Dear colleague,

In the model below, a silicon Read diode can present a negative resistance at 77 GHz because its avalanche stores carriers and its drift zone delays them. The quantity that decides the sign is the avalanche frequency $\omega_a$. I derive it and the resistance twice, first with phasors and transport equations, then in the time domain with a carrier count and an energy balance.

\section*{The model and the result}

The diode is planar, with area $A$. The $x$ axis points along the field, so holes move towards $+x$ and electrons towards $-x$. Both carry positive current. An avalanche zone of width $x_A$ is followed by a drift zone of length $l$, in which holes move and no ionisation occurs. The zone boundaries are fixed. All carriers move at the same saturated speed $v$, whatever the ac field, and diffusion is left out. Electrons and holes have the same ionisation rate $\alpha(E)$ per unit path, with derivative $\alpha'=d\alpha/dE$ at the dc field, which is uniform in the avalanche zone. No carriers enter that zone from outside. The permittivity is $\varepsilon$ and the dc current density is $J_0$.

One further premise closes the model: inside the avalanche zone the particle current density $J_c=J_n+J_p$ is given one common value at each instant. I call this the uniform-current closure. It fixes a numerical coefficient, as the last section shows.

Phasors are peak amplitudes with time factor $e^{j\omega t}$. Voltage and current follow the passive sign convention, so a negative real part of the impedance means that the diode delivers ac power. With $\theta=\omega l/v$, the result is
\begin{equation}
\omega_a^2=\frac{2\alpha' vJ_0}{\varepsilon},\qquad
R=\frac{l^2}{\varepsilon vA}\,
\frac{1-\cos\theta}{\theta^2\,(1-\omega^2/\omega_a^2)} .
\label{result}
\end{equation}
Since $1-\cos\theta\ge0$, $R$ can be negative only for $\omega>\omega_a$. Above $\omega_a$ it is negative except where $\theta$ is a multiple of $2\pi$; there it vanishes.

\section*{First derivation: transport equations and phasors}

\textbf{The avalanche.} A carrier of either kind creates $\alpha v$ pairs per unit time. With hole density $p$, electron density $n$ and elementary charge $q$, the continuity equations are
\begin{align}
\frac{\partial p}{\partial t}&=-\frac1q\frac{\partial J_p}{\partial x}+\alpha v(n+p),\\
\frac{\partial n}{\partial t}&=+\frac1q\frac{\partial J_n}{\partial x}+\alpha v(n+p).
\end{align}
The signs of the current terms differ because the electrons move towards $-x$. I add the equations and use $J_c=qv(n+p)$:
\begin{equation}
\frac1v\frac{\partial J_c}{\partial t}
=\frac{\partial}{\partial x}(J_n-J_p)+2\alpha J_c .
\label{sum}
\end{equation}
Now I integrate from $0$ to $x_A$. No holes enter at $x=0$, so $J_n-J_p=J_c$ there. No electrons enter at $x=x_A$, so $J_n-J_p=-J_c$ there. The difference of these end values is $-2J_c$. The closure takes $J_c$ out of the other two integrals. With the transit time $\tau_A=x_A/v$,
\begin{equation}
\tau_A\frac{dJ_c}{dt}=2J_c\left(\int_0^{x_A}\alpha\,dx-1\right).
\label{read}
\end{equation}
In the dc state the bracket is zero, so $\alpha x_A=1$: each pair produces, on average, one successor.

Let the ac field in the zone be $E_a$ and the ac particle current density be $J_a$. Total current is the same at every plane, and the closure makes $J_a$ uniform, so $E_a$ is uniform as well. To first order the bracket in \eqref{read} becomes $\alpha'x_AE_a$. The product of this term and $J_a$ is of second order and drops out. Hence
\begin{equation}
j\omega J_a=2\alpha'vJ_0E_a .
\label{inductive}
\end{equation}
The width $x_A$ has cancelled. The particle current lags the field by a quarter period, as the current in an inductor lags its voltage.

The total ac current density $J$ also contains displacement current:
\begin{equation}
J=J_a+j\omega\varepsilon E_a .
\end{equation}
Equation \eqref{inductive} gives $E_a=j\omega J_a/(2\alpha'vJ_0)$. Inserting this gives
\begin{equation}
J=J_a\left(1-\frac{\omega^2\varepsilon}{2\alpha'vJ_0}\right).
\end{equation}
With $\omega_a$ from \eqref{result}, the injected fraction is therefore
\begin{equation}
\gamma\equiv\frac{J_a}{J}=\frac1{1-\omega^2/\omega_a^2}.
\label{gamma}
\end{equation}
Below $\omega_a$ the injected current is in phase with the total current. Above $\omega_a$ it is in antiphase, since the displacement current is then larger than the particle current and opposite to it.

The impedance of the avalanche zone is
\begin{equation}
Z_a=\frac{E_ax_A}{JA}=\frac{x_A(1-\gamma)}{j\omega\varepsilon A}
=\frac{x_A}{j\omega\varepsilon A\,(1-\omega_a^2/\omega^2)} .
\end{equation}
It is purely imaginary. The avalanche zone neither absorbs nor delivers mean ac power in this model, and the real part of the diode impedance comes from the drift zone.

\textbf{The drift zone.} Let $z$ be the distance from its entrance. Holes arrive at $z$ after a time $z/v$, so their ac current density is $\gamma Je^{-j\omega z/v}$. The rest of the total current is displacement current, which fixes the field:
\begin{equation}
E(z)=\frac{J}{j\omega\varepsilon}\left(1-\gamma e^{-j\omega z/v}\right).
\end{equation}
Integration over $0\le z\le l$ and division by the current $JA$ give
\begin{equation}
Z_d=\frac{l}{j\omega\varepsilon A}
\left[1-\gamma\,\frac{1-e^{-j\theta}}{j\theta}\right].
\label{Zd}
\end{equation}
The first term is the reactance of the empty zone. In the second, the two factors $1/j$ and the minus sign combine to $+1$:
\begin{equation}
Z_d=\frac{l}{j\omega\varepsilon A}
+\frac{\gamma l}{\omega\varepsilon A\theta}
\left(1-\cos\theta+j\sin\theta\right).
\end{equation}
The real part is $\gamma l(1-\cos\theta)/(\omega\varepsilon A\theta)$. Substituting $\omega=v\theta/l$ and \eqref{gamma} turns it into \eqref{result}.

\section*{Second derivation: carrier count and energy balance}

\textbf{The avalanche as an oscillator.} Count the carriers per unit area in the avalanche zone, electrons and holes together. Their number is $N=J_cx_A/(qv)$. Each carrier causes $\alpha v$ ionisations per unit time, and each ionisation adds two carriers. Holes leave through one face at the rate $J_c/q$ per unit area and electrons leave through the other at the same rate. Thus
\begin{equation}
\frac{dN}{dt}=2\alpha vN-\frac{2J_c}{q}
=2v\left(\alpha-\frac1{x_A}\right)N .
\end{equation}
This integrates without any restriction to small signals:
\begin{equation}
J_c(t)=J_c(0)\exp\left[2v\int_0^t\left(\alpha(t')-\frac1{x_A}\right)dt'\right].
\label{explaw}
\end{equation}
The logarithm of the current thus records the time integral of the excess ionisation rate. For small deviations $\delta E$ and $\delta J$ from the dc state, the derivative of \eqref{explaw} is
\begin{equation}
\frac{d\,\delta J}{dt}=2\alpha'vJ_0\,\delta E .
\label{osc1}
\end{equation}

First hold the total current at its dc value. Extra particle current then discharges the zone:
\begin{equation}
\varepsilon\frac{d\,\delta E}{dt}=-\delta J .
\end{equation}
Differentiating \eqref{osc1} and inserting this relation gives
\begin{equation}
\frac{d^2\delta J}{dt^2}+\frac{2\alpha'vJ_0}{\varepsilon}\,\delta J=0 .
\end{equation}
So $\omega_a$ is the free oscillation frequency of the avalanche when the external ac circuit is open. Field raises current, and current lowers field.

Now impose a total ac current density $J_m\cos\omega t$. It adds to the right side of the discharge equation, and the oscillator becomes
\begin{equation}
\frac{d^2\delta J}{dt^2}+\omega_a^2\,\delta J=\omega_a^2J_m\cos\omega t .
\end{equation}
The periodic solution at the drive frequency is $\delta J=\gamma J_m\cos\omega t$, with $\gamma(\omega_a^2-\omega^2)=\omega_a^2$. This is the factor in \eqref{gamma}. The change of sign at $\omega_a$ is that of a lossless oscillator driven through its resonance.

\textbf{Work in the drift zone.} The mean ac power entering the drift zone is the integral of the total current density times the field, averaged over a period. Displacement current contributes nothing to this average, because a periodic field times its own time derivative has zero mean. What remains is the work of the ac field on the moving holes.

At depth $z$ the ac hole current density is $\gamma J_m\cos(\omega t-\phi)$ with $\phi=\omega z/v$. The ac field is the time integral of the displacement current divided by $\varepsilon$:
\begin{equation}
E(z,t)=\frac{J_m}{\omega\varepsilon}
\left[\sin\omega t-\gamma\sin(\omega t-\phi)\right].
\end{equation}
The second term is the field due to the hole bunches themselves. It is in quadrature with the local hole current and does no mean work. The first term gives
\begin{equation}
\left\langle\gamma J_m\cos(\omega t-\phi)\,
\frac{J_m\sin\omega t}{\omega\varepsilon}\right\rangle
=\frac{\gamma J_m^2}{2\omega\varepsilon}\sin\phi .
\label{work}
\end{equation}
Summing over the zone yields the mean power
\begin{equation}
P=A\int_0^l\frac{\gamma J_m^2}{2\omega\varepsilon}
\sin\frac{\omega z}{v}\,dz
=\frac{A\gamma J_m^2v}{2\varepsilon\omega^2}(1-\cos\theta).
\end{equation}
For a sinusoidal current of peak value $J_mA$, the resistance is defined by $P=\tfrac12(J_mA)^2R$. Therefore
\begin{equation}
R=\frac{\gamma v}{\varepsilon A\omega^2}(1-\cos\theta).
\label{compact}
\end{equation}
Because $v/\omega^2=l^2/(v\theta^2)$, this is \eqref{result} again.

Equation \eqref{work} also locates the exchange of power. Above $\omega_a$, $\gamma$ is negative, and the holes deliver ac power wherever $0<\phi<\pi$. For $\pi<\phi<2\pi$ they take it back. At fixed frequency the first maximum of $|R|$ as a function of $l$ is thus at $\theta=\pi$, and at $\theta=2\pi$ the two parts cancel.

\section*{Numbers for the diode at 77 GHz}

The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The model diode has a drift length of 600 nm, an area of 100 $\mu$m$^2$ and a dc current density of 20000 A/cm$^2$. I assume a saturated speed of 100000 m/s, a derivative $\alpha'$ of 0.2 V$^{-1}$ and an avalanche width of 50 nm. The numbers below belong to this model.

The avalanche frequency $\omega_a/2\pi$ is 44.2 GHz, below the operating frequency. The transit angle is 2.90 rad and the injected fraction $\gamma$ is −0.492. Equation \eqref{result} then gives $R=$ −40.0 $\Omega$. An ac current of 1 mA peak draws 20.0 $\mu$W from the diode. A series resistance $R_s$ from contacts and substrate adds to $R$, so the terminals keep a negative resistance as long as $R_s<|R|$.

The same diode at the same bias has these values at other frequencies:

\begin{center}
\begin{tabular}{ccc}
$\omega/2\pi$ (GHz) & $\theta$ (rad) & $R$ ($\Omega$)\\ \hline
30 & 1.13 & 289\\
60 & 2.26 & −132\\
100 & 3.77 & −10.8
\end{tabular}
\end{center}

The first row lies below $\omega_a$ and has positive resistance; the other two lie above it.

Two design quantities follow. The drift length for $\theta=\pi$ at your frequency is $\pi v/\omega$, or 649 nm. The current density at which $\omega_a$ reaches the operating frequency is
\begin{equation}
J_{\rm th}=\frac{\varepsilon\omega^2}{2\alpha'v},
\end{equation}
or 6.06 × 10⁴ A/cm$^2$ here. In terms of it, $\gamma=-J_0/(J_{\rm th}-J_0)$. Raising the bias towards $J_{\rm th}$ increases $|R|$. Raising it past $J_{\rm th}$ makes the resistance positive at this frequency.

The resistance is negative for the two bias currents below $J_{\rm th}$ and positive for the one above it, while all three curves reach their first extremum at the same drift length, where $\theta=\pi$, and return to zero at twice that length. Plotted is $R$ from \eqref{result} against $l$ at 77 GHz for $J_0=$ 20000, 4 × 10⁴ and 1 × 10⁵ A/cm$^2$, with the area, $v$ and $\alpha'$ of the model diode held fixed.

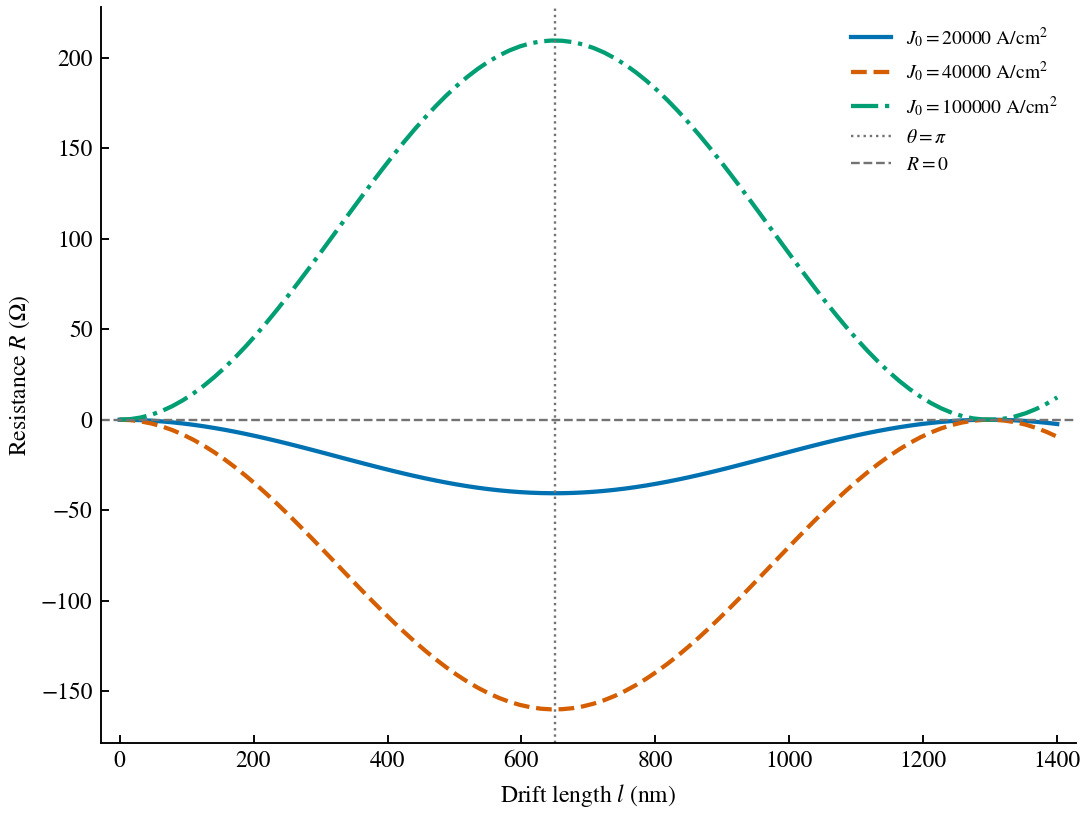

\section*{What each route assumes}

Both routes use the planar geometry, equal and constant speeds, equal ionisation rates, fixed zone boundaries, no carriers supplied from outside and an ionisation rate that follows the instantaneous field. Both also use the uniform-current closure.

The first route applies local continuity equations and sums them over the zone. It linearises before it solves, and it obtains the resistance from the complex voltage. It therefore yields the reactance too.

The second route needs a count of carriers in the whole avalanche zone and the flux through its faces. It linearises after the exponential law \eqref{explaw}. Its energy balance yields the resistance but not the reactance. It needs a periodic steady state, because it discards stored energy by averaging over a period.

Their agreement checks the algebra. It doesn't test the closure, which they share. A third count, which follows delays inside the avalanche, does.

A pair born at $y$ sends its hole to $x_A$ and its electron to $0$. Together they cross each plane $y'$ of the zone once, after a delay $|y-y'|/v$. Let $g_0$ be the uniform dc birth rate per unit volume, $\tilde g$ its ac amplitude, and $\alpha_0=1/x_A$ the dc ionisation rate. Then
\begin{equation}
\tilde g(y')=\alpha_0\int_0^{x_A}
e^{-j\omega|y-y'|/v}\,\tilde g(y)\,dy+\alpha'E_ax_Ag_0 .
\end{equation}
Take the limit $\omega\tau_A\to0$ at fixed $\omega/\omega_a$. To leading order $\tilde g$, $J_a$ and $E_a$ are uniform. The average of $|y-y'|$ over both positions is $x_A/3$, so averaging the equation over $y'$ gives
\begin{equation}
\frac{j\omega\tau_A}{3}\,\tilde g=\alpha'E_ax_Ag_0 .
\end{equation}
With $J_a/J_0=\tilde g/g_0$ this reads $j\omega J_a=3\alpha'vJ_0E_a$. Compared with \eqref{inductive}, the coefficient 2 has become 3. The reason is that a current varying in time can't be strictly uniform where space charge varies too, and this small non-uniformity enters the growth rate at the same order as the delay itself.

The coefficient 2 in $\omega_a^2$ thus belongs to the closure, and thinness of the zone alone doesn't produce it. The rest of the derivation is unchanged: with 3 in place of 2 in $\omega_a^2$, the formula for $R$ and its sign rule stand.

For the model diode, $\omega\tau_A$ is 0.242. The leading-order coefficient 3 moves the avalanche frequency to 54.2 GHz and the resistance to −79.7 $\Omega$. The sign at 77 GHz is the same under both coefficients, while the magnitude is larger with 3. If you infer $\alpha'$ from a measured avalanche frequency, state which coefficient you used: at given $\omega_a$, $J_0$ and $v$, the value inferred with 2 is $3/2$ times the value inferred with 3.